# Capacitor tolerance of an $N$-row majority

## Model and conventions

- A DRAM bitline has a constant capacitance $C_B\ge 0$ to ground. It is precharged to the midpoint $U=V_{DD}/2$ and then left floating.
- Cell $i$ is a linear capacitor $C_i$ between its storage node and a plate at a fixed potential $V_P$. The storage node starts at $V_i=U(1+s_i)$.
- A *full-level* cell has $s_i=+1$ (logic 1, at $V_{DD}$) or $s_i=-1$ (logic 0, at ground). A *neutral* cell has $s_i=0$.
- Opening a row connects one cell to the bitline through an ideal switch. No charge leaks or is injected. Sensing starts after all connected nodes have reached a common voltage $V$. The bitline with its cells is a *column*.
- The signal is $\Delta V=V-U$. An *ideal* sense amplifier returns 1 for $\Delta V>0$ and 0 for $\Delta V<0$. The case $\Delta V=0$ counts as a failure.
- The cell capacitances are $C_i=C_0(1+\delta_i)$ with $|\delta_i|\le d$ and $0\le d<1$. Every combination of the $\delta_i$ in this closed range is allowed. Write $\beta=C_B/C_0$.
- An operation is *safe at tolerance $d$* if its output is right for all data and all allowed capacitances.

These premises hold throughout, except where a problem replaces one of them.

The numerical examples use a model array with the assumed values $V_{DD}$ = 1.2 V, $C_0$ = 20 fF and $C_B$ = 80 fF. Hence $U$ = 600 mV and $\beta$ = 4.0.

## Problem 1. The shared voltage

Several rows are opened together. (a) Find $\Delta V$. (b) Show that the decision of the ideal amplifier does not depend on $C_B$. (c) Evaluate the signal of three and of seven nominal full-level cells when the ones outnumber the zeros by one.

**Solution.**

(a) The bitline and the opened storage nodes form one isolated conductor, so their total charge is conserved:

$$C_BU+\sum_i C_i(V_i-V_P)=C_BV+\sum_i C_i(V-V_P).$$

The plate terms cancel. Insert $V_i=U(1+s_i)$ and $V=U+\Delta V$:

$$\Delta V=U\,\frac{\sum_i s_iC_i}{C_B+\sum_i C_i}. \tag{1}$$

(b) The denominator is positive. The amplifier therefore returns the sign of $\sum_i s_iC_i$, which does not contain $C_B$. The column takes a vote in which each cell is weighted by its capacitance.

Two further consequences of (1):

- Inverting all data reverses $\Delta V$. A pattern and its inverse fail for the same capacitances.
- A neutral cell adds to the denominator and nothing to the numerator. It shrinks the signal and leaves its sign unchanged.

(c) With $N$ cells of capacitance $C_0$ and $\sum_i s_i=1$, equation (1) gives $\Delta V=U/(\beta+N)$. In the model array this is 85.7 mV for three rows and 54.5 mV for seven.

## Problem 2. Three rows

Three full-level cells are opened. (a) Find the tolerances at which their majority is safe. (b) Evaluate the signal at the least favourable capacitances for $d$ = 0.30 and $d$ = 0.36. Repeat with an assumed larger bitline capacitance of 320 fF.

**Solution.**

(a) By inversion it suffices to treat a majority of ones. For the data 111 the numerator of (1) is a sum of positive terms, and the output is right. For two ones and a zero, label the cell holding the zero as cell 3:

$$C_1+C_2-C_3=C_0(1+\delta_1+\delta_2-\delta_3)\ge C_0(1-3d).$$

Equality holds at $\delta_1=\delta_2=-d$, $\delta_3=+d$, which is an allowed combination. The numerator is thus positive for all allowed capacitances if and only if

$$d<\tfrac13 .$$

At $d=1/3$ two cells of $\tfrac23C_0$ balance one cell of $\tfrac43C_0$, and the signal vanishes.

(b) At this corner of the allowed range the three cells total $C_0(3-d)$, so

$$\Delta V=U\,\frac{1-3d}{\beta+3-d}.$$

| $C_B$ (fF) | $\Delta V$ (mV) at $d$ = 0.30 | $\Delta V$ (mV) at $d$ = 0.36 |
|---|---|---|
| 80 | 8.96 | −7.23 |
| 320 | 3.21 | −2.58 |

The larger bitline capacitance reduces the magnitude of both signals. The sign change stays at $d=1/3$.

## Problem 3. Any odd number of rows

Open $N$ full-level cells. Let $\sigma=+1$ if the wanted output is 1 and $\sigma=-1$ if it is 0. Call a cell *agreeing* if $s_i=\sigma$ and *dissenting* if $s_i=-\sigma$. With $p$ agreeing and $q$ dissenting cells, the *lead* of the pattern is $\ell=p-q$.

(a) Find the tolerances at which a given pattern is read correctly for all allowed capacitances. (b) For odd $N\ge3$, find the condition for a safe majority. (c) Express it as a ratio of capacitances.

**Solution.**

(a) Define the vote in favour of the wanted output:

$$S=\sigma\sum_i s_i\frac{C_i}{C_0}=\ell+\sum_i\sigma s_i\delta_i. \tag{2}$$

By (1) the output is right if and only if $S>0$. Each of the $N$ terms $\sigma s_i\delta_i$ is at least $-d$. All of them take this value together at $\delta_i=-\sigma s_id$: agreeing cells small, dissenting cells large. Hence

$$S_{\min}=p(1-d)-q(1+d)=\ell-Nd. \tag{3}$$

The pattern is read correctly for all allowed capacitances if and only if $d<\ell/N$.

(b) Write $m=(N-1)/2$. An odd $N$ excludes ties, so every pattern has a majority, and its lead is one of $1,3,\dots,N$.

*Sufficiency.* Let $d<1/N$. For every pattern, $S\ge\ell-Nd\ge1-Nd>0$.

*Necessity.* Let $d\ge1/N$. Store ones in $m+1$ cells of capacitance $C_0(1-d)$ and zeros in $m$ cells of capacitance $C_0(1+d)$. Then

$$S=(m+1)(1-d)-m(1+d)=1-Nd\le0,$$

and the column fails.

**Result.** For odd $N$, full-level cells, midpoint precharge and an ideal amplifier, the majority is safe if and only if

$$\boxed{d<\frac1N} \tag{4}$$

for every bitline capacitance. The narrowest lead is one cell whatever $N$ is, while each of the $N$ cells can take away $d$.

(c) Put $C_{\max}=C_0(1+d)$ and $C_{\min}=C_0(1-d)$. The condition $(m+1)C_{\min}>mC_{\max}$ becomes

$$\frac{C_{\max}}{C_{\min}}<\frac{N+1}{N-1}.$$

| $N$ | bound on $d$ | bound on $C_{\max}/C_{\min}$ |
|---|---|---|
| 3 | $1/3$ | 2 |
| 5 | $1/5$ | $3/2$ |
| 7 | $1/7$ | $4/3$ |
| 9 | $1/9$ | $5/4$ |

## Problem 4. The role of the midpoint

Move both the precharge level and the amplifier's reference to $U(1+\mu)$, with $0\le\mu<1/N$. The cells still start at $V_{DD}$ or at ground, $N$ is odd, and $m=(N-1)/2$. Find the new tolerance limit. Evaluate it for a shift $\mu U$ = 10 mV.

**Solution.**

Charge conservation with the new precharge gives

$$V-U(1+\mu)=U\,\frac{\sum_i(s_i-\mu)C_i}{C_B+\sum_iC_i}.$$

A stored one now contributes $(1-\mu)C_i$ to the sum and a stored zero $-(1+\mu)C_i$. For a majority of ones the sum is smallest with $m+1$ small ones and $m$ large zeros. In units of $C_0$ it is then

$$(m+1)(1-d)(1-\mu)-m(1+d)(1+\mu)=1-N\mu-(N-\mu)d.$$

For a majority of zeros, the smallest vote in favour follows from $\mu\to-\mu$. It exceeds the expression above by $2(N-d)\mu\ge0$, so the majority of ones sets the limit:

$$d<\frac{1-N\mu}{N-\mu}=\frac1N-\frac{\mu(N^2-1)}{N(N-\mu)}. \tag{5}$$

The limit is still independent of $C_B$. For $N\ge3$ it lies below $1/N$ for every $\mu>0$, so (4) needs the midpoint premise. In the model array the shift gives $\mu$ = 0.0167, and the limit is 0.318 for three rows and 0.126 for seven.

From here on $\mu=0$.

## Problem 5. Replicated operands

Take $K$ operands $x_j=\pm1$, with $K$ odd and $K\ge3$. Operand $j$ is written into $w_j\ge1$ rows, so there are $N=\sum_jw_j$ full-level cells; $N$ may now be even. In addition $n$ neutral rows are opened. The wanted output is the majority of the operands, $\sigma=\operatorname{sign}\sum_jx_j$.

(a) Find the condition for safety. (b) Find the weights $w_j$ that give the largest tolerance.

**Solution.**

(a) A pattern of operands has the lead $\ell=\sigma\sum_jw_jx_j$, counted in cells. Let $g$ be the smallest lead over all operand patterns. The neutral cells drop out of $S$, so (3) holds for each pattern. The operation is safe if and only if

$$d<\frac gN. \tag{6}$$

If $g\le0$, the layout fails even with nominal capacitors. With all $w_j=1$ one has $g=1$ and recovers (4).

(b) Consider the patterns in which $(K+1)/2$ operands agree with the output and $(K-1)/2$ dissent. By symmetry, each operand agrees in a fraction $(1+1/K)/2$ of them and dissents in the rest. The mean lead over these patterns is

$$\bar\ell=\sum_jw_j\left(\frac{1+1/K}{2}-\frac{1-1/K}{2}\right)=\frac NK.$$

A minimum cannot exceed a mean. Therefore

$$\frac gN\le\frac1K. \tag{7}$$

Equality requires all these patterns to have the same lead. Exchanging the roles of an agreeing operand $j$ and a dissenting operand $k$ changes the lead by $2(w_k-w_j)$. Equality thus requires equal weights.

Conversely, equal weights $w_j=r$ give $g=r$ and $N=rK$, so $g/N=1/K$.

**Result.** Equal replication keeps the limit at $1/K$, because it multiplies the lead and the worst-case capacitance error by the same factor $r$. Unequal replication lowers the limit.

## Problem 6. Smallest signal and amplifier offset

Keep the layout of Problem 5, with $g>0$.

(a) For $d<g/N$, find the smallest value $M$ of $\sigma\Delta V$ over all data and allowed capacitances.

(b) Replace the ideal amplifier by one whose threshold lies anywhere between $-V_{os}$ and $+V_{os}$, with $\varepsilon=V_{os}/U<1$. Safety must now hold for every such threshold. Find the tolerance limit.

(c) Specialise to equal weights without neutral rows. Evaluate for seven operands and an assumed offset bound $V_{os}$ = 20 mV.

**Solution.**

(a) Let $A$, $B$ and $Z$ be the total capacitances of the agreeing, dissenting and neutral cells, in units of $C_0$. By (1),

$$f=\frac{\sigma\Delta V}{U}=\frac{A-B}{D},\qquad D=\beta+A+B+Z.$$

The derivatives are

$$\frac{\partial f}{\partial A}=\frac{1-f}{D},\qquad \frac{\partial f}{\partial B}=-\frac{1+f}{D},\qquad \frac{\partial f}{\partial Z}=-\frac{f}{D}.$$

For $d<g/N$, $A>B$ holds over the whole allowed range, and hence $0<f\le1$. So $f$ does not fall with $A$, and it falls with $B$ and with $Z$. Its minimum lies at

$$A=p(1-d),\qquad B=q(1+d),\qquad Z=n(1+d).$$

There $A-B=\ell-Nd$ and $A+B=N-\ell d$. A smaller lead lowers the positive numerator and raises the denominator, so the worst pattern has $\ell=g$:

$$M=U\,\frac{g-Nd}{\beta+N+n-(g-n)d}. \tag{8}$$

(b) The output is right for every threshold if and only if $\sigma\Delta V>V_{os}$. Safety therefore means $M>V_{os}$, that is,

$$g-Nd>\varepsilon\,[\beta+N+n-(g-n)d].$$

The bracket is positive, so this inequality includes the premise $d<g/N$ of (a). Collect the terms in $d$. Their coefficient $N-\varepsilon(g-n)$ is positive because $g\le N$ and $\varepsilon<1$. Hence

$$d<d_{os}=\frac{g-\varepsilon(\beta+N+n)}{N-\varepsilon(g-n)}. \tag{9}$$

If the numerator is zero or negative, no tolerance is safe. For $\varepsilon=0$, (9) reduces to (6). For $\varepsilon>0$ the limit falls linearly with $\beta$: the independence of the bitline capacitance rests on the ideal amplifier.

(c) Put $g=r$, $N=rK$ and $n=0$, and divide numerator and denominator by $r$:

$$M=U\,\frac{1-Kd}{\beta/r+K-d},\qquad d_{os}=\frac{1-\varepsilon(\beta/r+K)}{K-\varepsilon}.$$

Equal replication acts as a division of the bitline capacitance by $r$. As $r\to\infty$, the limit $d_{os}$ tends to $(1-\varepsilon K)/(K-\varepsilon)$.

In the model array $\varepsilon$ = 0.0333. For $K=7$ the limit is 0.0909 with one copy of each operand, 0.105 with four copies, and 0.110 as $r\to\infty$. All three values lie below the ideal limit $1/7$.

## Problem 7. Just beyond the limit

Return to the ideal amplifier. Take a layout with odd $N\ge3$ and $g=1$. Assume that the $\delta_i$ are independent and uniformly distributed on $[-d,d]$.

A *split* is a division of the $N$ cells into agreeing and dissenting ones; a pattern and its inverse give the same split. Let $\nu$ be the number of splits of lead 1 that the operands can produce. For

$$\frac1N\le d<\frac1{N-2},$$

find the probability $P$ that a column fails for at least one data pattern.

**Solution.**

*One split.* Define $u_i=\tfrac12(1+\sigma s_i\delta_i/d)$. These variables are independent and uniform on $[0,1]$. With $\ell=1$, equation (2) becomes

$$S=1-Nd+2d\sum_iu_i.$$

The split fails when

$$\sum_iu_i\le t,\qquad t=\frac{Nd-1}{2d}.$$

The stated range of $d$ corresponds to $0\le t<1$. The bounds $u_i\le1$ then cut nothing off the failing region, and its probability is the volume $v_N(t)$ of the simplex $u_i\ge0$, $\sum_iu_i\le t$. Integrate over one variable at a time:

$$v_1(t)=t,\qquad v_k(t)=\int_0^tv_{k-1}(t-u)\,du=\frac{t^k}{k!}.$$

*Different splits.* Two splits of lead 1 have the same number of agreeing cells, so at least two cells change sides between them. For each such cell $u_i$ turns into $1-u_i$. Adding the two failure conditions gives $2\le2t$, which contradicts $t<1$. The failures of different splits are mutually exclusive, and their probabilities add.

*Larger leads.* For odd $N$ the next lead is 3. By (3), patterns of lead 3 or more cannot fail, since $d<1/(N-2)\le3/N$.

Therefore

$$P=\frac{\nu}{N!}\left(\frac{Nd-1}{2d}\right)^{N}.$$

The probability starts from zero at $d=1/N$ and is positive above it. To leading order it grows as the $N$th power of the excess $d-1/N$.

## Problem 8. Three operands in seven rows

Seven rows are opened together to compute the majority of three operands. The amplifier is ideal.

(a) Fill all seven rows with copies of the operands. List the layouts and their tolerance limits.

(b) Allow neutral rows. Find the layouts with the largest tolerance, and choose the one with the larger signal $M$.

(c) In that layout, let the neutral cell start at an unknown level with $|s_7|\le\eta$, where $0\le\eta\le1$. Find the limit.

**Solution.**

(a) With three operands, either all agree and $\ell=N$, or one operand $j$ is outvoted and $\ell=N-2w_j$. Order the weights as $w_1\ge w_2\ge w_3$. Then $g=N-2w_1$. There are four ways to write 7 as a sum of three positive weights:

| weights | $\ell$, operand 1 outvoted | $\ell$, operand 2 outvoted | $\ell$, operand 3 outvoted | safe for |
|---|---|---|---|---|
| $(5,1,1)$ | $-3$ | $5$ | $5$ | no $d$ |
| $(4,2,1)$ | $-1$ | $3$ | $5$ | no $d$ |
| $(3,3,1)$ | $1$ | $1$ | $5$ | $d<1/7$ |
| $(3,2,2)$ | $1$ | $3$ | $3$ | $d<1/7$ |

In the first two layouts, operand 1 outweighs the other two together at nominal capacitances. The last two layouts compute the majority, but each contains a split of four cells against three. They have the limit $1/7$ of seven independent operands, below the limit $1/3$ of three unreplicated rows.

(b) By (7) the limit cannot exceed $1/3$, and it reaches $1/3$ for equal weights. Seven rows admit two such layouts: $(1,1,1)$ with four neutral rows, and $(2,2,2)$ with one. For $d<1/3$, equation (8) gives

$$M_{111}=U\,\frac{1-3d}{\beta+7+3d},\qquad M_{222}=U\,\frac{2(1-3d)}{\beta+7-d}.$$

The second has twice the numerator and a denominator that is no larger. Choose $(2,2,2)$ with one neutral row.

Compare it with three rows opened alone, for which $M=U(1-3d)/(\beta+3-d)$. The seven-row layout has the larger signal if and only if $2(\beta+3-d)>\beta+7-d$, that is,

$$\beta>1+d.$$

(c) Equation (1) holds for any initial level. The six full-level cells contribute at least $2-6d$ to $S$. The seventh adds $\sigma s_7(1+\delta_7)\ge-\eta(1+d)$. Both bounds can be reached together, so

$$S_{\min}=2-6d-\eta(1+d).$$

The layout is safe if and only if

$$d<\frac{2-\eta}{6+\eta}.$$

The limit falls from $1/3$ at $\eta=0$ to $1/7$ at $\eta=1$. At $\eta=1$ the seventh cell can act as a third copy of the outvoted operand, which is the worst case of $(3,2,2)$.

## Problem 9. Seven-row majority in the model array

The cells of the model array have the tolerance $d$ = 0.18. Three operands are to be replicated over seven rows.

(a) Tabulate the nominal signal and the tolerance limits of the working layouts, with the ideal amplifier and with the offset bound of Problem 6. Include three rows opened alone.

(b) Decide which layouts are safe, and find their worst-case signals.

(c) For the unsafe layouts, find the probability of a faulty column under the premises of Problem 7. Compare with seven independent operands.

(d) With the ideal amplifier, find how far the neutral cell may start from the midpoint.

**Solution.**

(a) The nominal signal is (8) at $d=0$. The limits follow from (6) and (9).

| layout | $N$ | $g$ | $n$ | nominal signal (mV) | ideal limit | $d_{os}$ |
|---|---|---|---|---|---|---|
| three rows alone | 3 | 1 | 0 | 85.7 | $1/3$ | 0.258 |
| $(3,2,2)$ or $(3,3,1)$ | 7 | 1 | 0 | 54.5 | $1/7$ | 0.0909 |
| $(2,2,2)$ and one neutral row | 6 | 2 | 1 | 109 | $1/3$ | 0.274 |

(b) The given tolerance exceeds $1/7$, so $(3,2,2)$ and $(3,3,1)$ are unsafe even with the ideal amplifier. To exhibit the failure, let an operand of weight 3 be 0 and the other two operands be 1. At the worst corner the four ones total $4C_0(1-d)$ = 65.6 fF, and the three zeros total $3C_0(1+d)$ = 70.8 fF. By (1),

$$\Delta V=U\,\frac{1-7d}{\beta+7-d},$$

which is −14.4 mV. The column returns 0 where the majority is 1. No choice of $C_B$ changes this sign.

The given tolerance lies below $d_{os}$ for the other two entries of the table, so both are safe with the offset included. Their worst-case signals are 51.0 mV for $(2,2,2)$ with a neutral row and 40.5 mV for three rows alone. The replicated layout has the larger signal, as the condition $\beta>1+d$ requires.

The worst-case signal of $(3,2,2)$ and $(3,3,1)$ changes sign already at $d=1/7$, while those of three rows alone and of $(2,2,2)$ with a neutral row stay positive up to $d=1/3$. The figure plots the smallest $\sigma\Delta V$ against the tolerance for the model array, with $U$ = 600 mV and $\beta$ = 4.0. Each curve crosses the offset bound $V_{os}$ = 20 mV at its limit $d_{os}$, before it reaches zero.

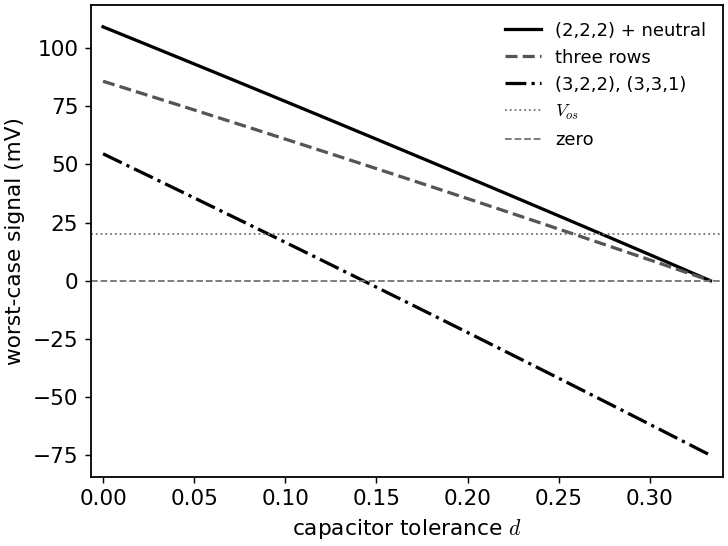

(c) The tolerance lies between $1/7$ and $1/5$, so the result of Problem 7 applies with $N=7$ and $t$ = 0.722. The table of Problem 8 gives the number of splits of lead 1 for the replicated layouts. Seven independent operands can produce every split of four against three.

| layout | $\nu$ | $P$ |
|---|---|---|
| $(3,2,2)$ | 1 | 2.03 × 10⁻⁵ |
| $(3,3,1)$ | 2 | 4.07 × 10⁻⁵ |
| seven independent operands | $\binom{7}{4}$ = 35 | 7.12 × 10⁻⁴ |

The three layouts share the worst-case limit $1/7$. Replication reduces the number of splits that can fail, and with it the probability of a faulty column.

(d) Solve the condition of Problem 8(c) for $\eta$:

$$\eta<\frac{2-6d}{1+d}.$$

The bound is 0.780. The neutral cell must start less than 468 mV from the midpoint.

**Result.** With an ideal amplifier, a three-operand majority that fills all seven rows with full-level copies is safe if and only if its weights are $(3,2,2)$ or $(3,3,1)$ and $d<1/7$. Two copies of each operand and one neutral row are safe if and only if $d<1/3$. Both limits hold for every bitline capacitance. In the model array at $d$ = 0.18, the layout with the neutral row keeps a signal of at least 51.0 mV against the assumed offset bound of 20 mV.